# Electron density under a thin AlN barrier: four changes and their effects

## Question

An undoped AlN/GaN heterostructure has a bare AlN surface and a barrier of thickness $t$ between 2 and 5 nm. Electrons supplied by surface donors form a two-dimensional electron gas (2DEG) of density $n_s$ at the interface. Predict the sign and size of the change in $n_s$ when

- **A.** the barrier is made 1 nm thicker, starting from 2 nm or from 4 nm;
- **B.** the surface donor level lies 0.3 eV deeper;
- **C.** the polarization charge at the interface is 10 % smaller;
- **D.** the energy needed to fill the 2DEG, at first set to zero, is included.

In each case everything else stays fixed.

## Model and conventions

The growth axis is the $c$ axis. The polarization charge per area is $+\sigma$ at the interface and $-\sigma$ at the surface, and $\sigma$ does not depend on $t$. The 2DEG is a thin sheet on the GaN side of the interface, and the field in the GaN below it is zero. The barrier contains no charge and has a constant permittivity $\varepsilon$.

The elementary charge $q$ is positive. The following quantities are energies:

- $\Delta E_c$ is the step up in the conduction-band edge from GaN to AlN.
- $E_F$ is the Fermi level measured from the GaN band edge at the interface.
- $\Phi_s$ is the height of the AlN band edge above the Fermi level at the surface.
- $E_D$ is the depth of the surface donor level below the AlN band edge.

The donors share a single level, are neutral when filled, and outnumber the 2DEG electrons. Levels are filled as at zero temperature.

For the permittivity, the compiled static value parallel to $c$ for bulk AlN is used, 9.21 (Feneberg 2013, temperature not stated). The other parameters are assumed: $\sigma/q$ = 6 × 10¹³ cm$^{-2}$, $\Delta E_c$ = 2.0 eV and $E_D$ = 3.4 eV. This $E_D$ is smaller than the compiled room-temperature gap of bulk AlN, 6.015 eV (Feneberg 2010), so with that gap the donor level lies between the AlN bands.

## The result to use

Apply Gauss's law to a box that encloses the interface and the 2DEG. No field leaves through the bottom, so the field in the barrier, counted positive toward the surface, is

$$F=\frac{\sigma-qn_s}{\varepsilon}.$$

Electron energy rises along the field. From the interface to the surface, the AlN band edge therefore climbs by $qFt$:

$$\Phi_s=\Delta E_c-E_F+\frac{q(\sigma-qn_s)t}{\varepsilon}.$$

Solving for the density gives

$$n_s=\frac{\sigma}{q}-\frac{\varepsilon(\Phi_s+E_F-\Delta E_c)}{q^2t}.$$

**Onset.** With an empty channel, the donor level lies at $\Delta E_c+q\sigma t/\varepsilon-E_D$ relative to the GaN band edge. While this is negative, the donors keep their electrons. It reaches zero at the critical thickness

$$t_{cr}=\frac{\varepsilon(E_D-\Delta E_c)}{q\sigma},\qquad E_D>\Delta E_c.$$

**Above onset.** Some donors are empty and some are filled, so their level sits at the Fermi level and $\Phi_s=E_D$. With $E_F=0$,

$$n_s=\frac{\sigma}{q}-\frac{\varepsilon(E_D-\Delta E_c)}{q^2t}=\frac{\sigma}{q}\left(1-\frac{t_{cr}}{t}\right).$$

The model gives $t_{cr}$ = 1.19 nm. At 3 nm it gives $n_s$ = 3.62 × 10¹³ cm$^{-2}$.

## Prediction by reasoning

Above onset, pinning fixes the rise of the band edge across the barrier at $E_D-\Delta E_c$. Dividing this rise by $qt$ gives the field. The field in turn sets the part of $\sigma$ that the 2DEG leaves uncompensated, $\sigma-qn_s=\varepsilon F$.

**A. Thicker barrier: $n_s$ rises.** The same rise is spread over a longer distance. The field falls, less charge stays uncompensated, and the channel gains electrons. Since the field varies as $1/t$, an equal step in thickness gives a smaller gain when it starts from a thicker barrier.

**B. Deeper donor: $n_s$ falls.** The band edge must rise further, which takes a larger field and more uncompensated charge. The extra field is the extra rise divided by $qt$, so the loss is greatest in the thinnest barrier.

**C. Smaller polarization charge: $n_s$ falls.** The required rise is unchanged, and so are the field and the uncompensated charge. The channel must therefore absorb the whole reduction in $\sigma$. Because $qn_s$ is smaller than $\sigma$, the percentage loss in $n_s$ exceeds the percentage loss in $\sigma$.

**D. Filling energy included: $n_s$ falls.** The Fermi level now lies above the GaN band edge. The donor level must rise to meet it, which requires a larger field. At onset the channel is empty and this extra energy is zero, so $t_{cr}$ does not move.

## Calculation

**A.** The slope is

$$\frac{dn_s}{dt}=\frac{\sigma}{q}\frac{t_{cr}}{t^2}.$$

For the finite steps, subtract the densities. Going from 2 to 3 nm adds 1.19 × 10¹³ cm$^{-2}$, while going from 4 to 5 nm adds 3.56 × 10¹² cm$^{-2}$. The ratio of the gains is

$$\frac{1/2-1/3}{1/4-1/5}=\frac{10}{3}.$$

The parameters $\sigma$, $\varepsilon$, $E_D$ and $\Delta E_c$ cancel from this ratio, provided all four thicknesses exceed $t_{cr}$.

**B.** If the donor level deepens by $\delta$, the density lost is

$$\frac{\varepsilon\delta}{q^2t},\qquad\text{or as a fraction}\qquad \frac{\delta}{E_D-\Delta E_c}\,\frac{t_{cr}}{t-t_{cr}}.$$

At 3 nm the loss is 5.09 × 10¹² cm$^{-2}$. The critical thickness rises to 1.44 nm.

**C.** If $\sigma$ falls by a fraction $r$, the density lost is $r\sigma/q$ = 6.00 × 10¹² cm$^{-2}$ at every thickness that stays above onset. As a fraction of $n_s$ this is

$$\frac{r}{1-t_{cr}/t}.$$

The critical thickness rises to 1.32 nm. Reducing the prefactor $\sigma/q$ while holding $t_{cr}$ fixed would miss this shift and give a fractional loss of just $r$.

**D.** Let the electrons fill one parabolic subband whose bottom lies at the GaN band edge, with an assumed effective mass $m$ of 0.2 electron masses. Including spin, the density of states per area is $D=m/(\pi\hbar^2)$, so $E_F=n_s/D$. Substituting this and $\Phi_s=E_D$ into the general expression gives

$$n_s\left(1+\frac{d}{t}\right)=\frac{\sigma}{q}\left(1-\frac{t_{cr}}{t}\right),\qquad d=\frac{\varepsilon}{q^2D}=\frac{\pi\varepsilon\hbar^2}{q^2m},$$

and hence

$$n_s=\frac{\sigma}{q}\,\frac{t-t_{cr}}{t+d}.$$

The length $d$ is 0.609 nm. At 3 nm the density becomes 3.01 × 10¹³ cm$^{-2}$ and the Fermi level lies 0.361 eV above the GaN band edge, below the AlN edge at the interface. The fractional loss is $d/(t+d)$.

## Comparison across the thickness range

The second column gives the density before changes B, C and D. The last three columns give the percentage lost when each change is made separately.

| $t$ (nm) | $n_s$ (cm$^{-2}$) | B: deeper donor (%) | C: smaller $\sigma$ (%) | D: filling energy (%) |
|---|---|---|---|---|
| 2 | 2.44 × 10¹³ | 31.3 | 24.6 | 23.3 |
| 3 | 3.62 × 10¹³ | 14.0 | 16.6 | 16.9 |
| 4 | 4.22 × 10¹³ | 9.05 | 14.2 | 13.2 |
| 5 | 4.57 × 10¹³ | 6.68 | 13.1 | 10.9 |

All three percentages fall as the barrier thickens, as their formulas show. Under B and C the critical thickness stays below 2 nm, so the channel survives throughout the range.

Which of the changes B, C and D costs the channel the most electrons at a given thickness? The plot shows $n_s$ against $t$ before these changes and after each one separately, with $\Delta E_c$ = 2.0 eV throughout and, unless changed, $\sigma/q$ = 6 × 10¹³ cm$^{-2}$ and $E_D$ = 3.4 eV. At 2 nm the deeper donor costs the most and at 5 nm the smaller polarization charge does; both move the onset to a thicker barrier, whereas the filling energy lowers the curve without moving its onset.

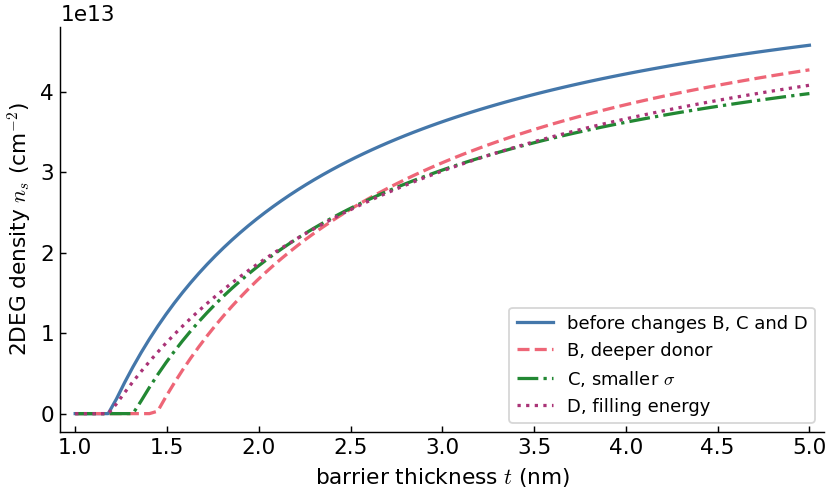

Including the filling energy multiplies $n_s$ by $t/(t+d)$, a factor that contains neither $\sigma$ nor $E_D$. At a given thickness, the absolute losses in B and C therefore shrink by this factor, while their percentage losses stay the same.